# Two simple formulas and the gap between them

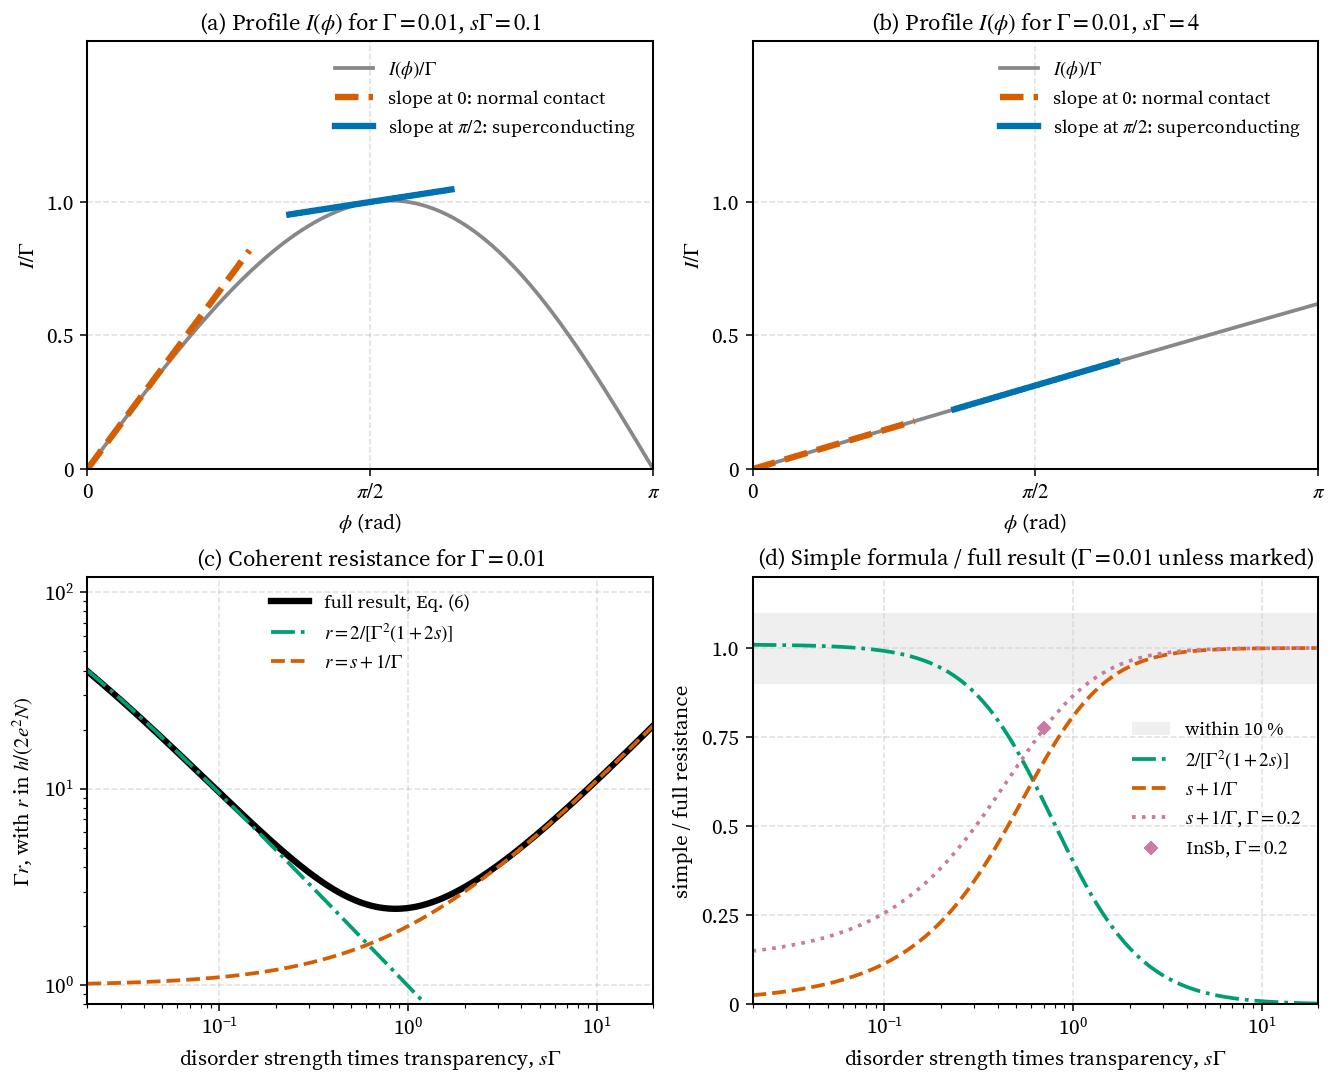

## What is drawn

Four panels show a model of a normal conductor joined to a superconductor through disorder and a barrier of transparency $\Gamma$. Resistance $r$ and disorder strength $s$ are in units of $h/(2e^2N)$, for $N$ modes. The theory assumes phase-coherent transport at zero temperature and bias, full mode mixing and $N\gg s$.

The upper panels plot a grey profile $I(\phi)/\Gamma$ from 0 to $\pi$. Its slope at 0 (dashed orange) gives the normal-state conductance; its slope at $\pi/2$ (solid blue) gives the superconducting one. At $s\Gamma=0.1$ (a), the profile is a hump, steep at the origin and nearly flat at $\pi/2$. At $s\Gamma=4$ (b), it is an almost straight ramp, and the two slopes nearly agree.

Panel (c), on logarithmic axes, shows $\Gamma r$ against $s\Gamma$ for $\Gamma=0.01$. The black full result falls, turns near $s\Gamma\approx0.9$, then rises. Teal dash-dots follow its left branch, orange dashes its right.

Panel (d) divides each formula by the full result; a grey band marks 10% agreement. Teal leaves the band as orange climbs towards it, and they cross well below. A dotted pink curve repeats the orange formula for $\Gamma=0.2$, with a diamond for a rough InSb example.

## Which formula, and where

For $\Gamma=0.01$, the band edges give these ranges within the plot:

- $s\Gamma\lesssim0.25$: use $r=2/[\Gamma^2(1+2s)]$.
- $s\Gamma\gtrsim1.5$: use $r=s+1/\Gamma$, the normal-state resistance.

Between them, both formulas give too low a resistance. The minimum lies in this gap: one formula only falls with disorder and the other only rises, so neither can locate it.

Panel (a) shows the cost of using the normal-state formula too early. Over equal widths, blue rises by about 0.09 and orange by 0.82. Their ratio, 0.11, is the height of the orange curve in (d) at $s\Gamma=0.1$.

At $\Gamma=0.2$, the normal-state formula enters the band slightly earlier, near 1.2. The diamond lies to the left of that entry, so the InSb example needs the full result.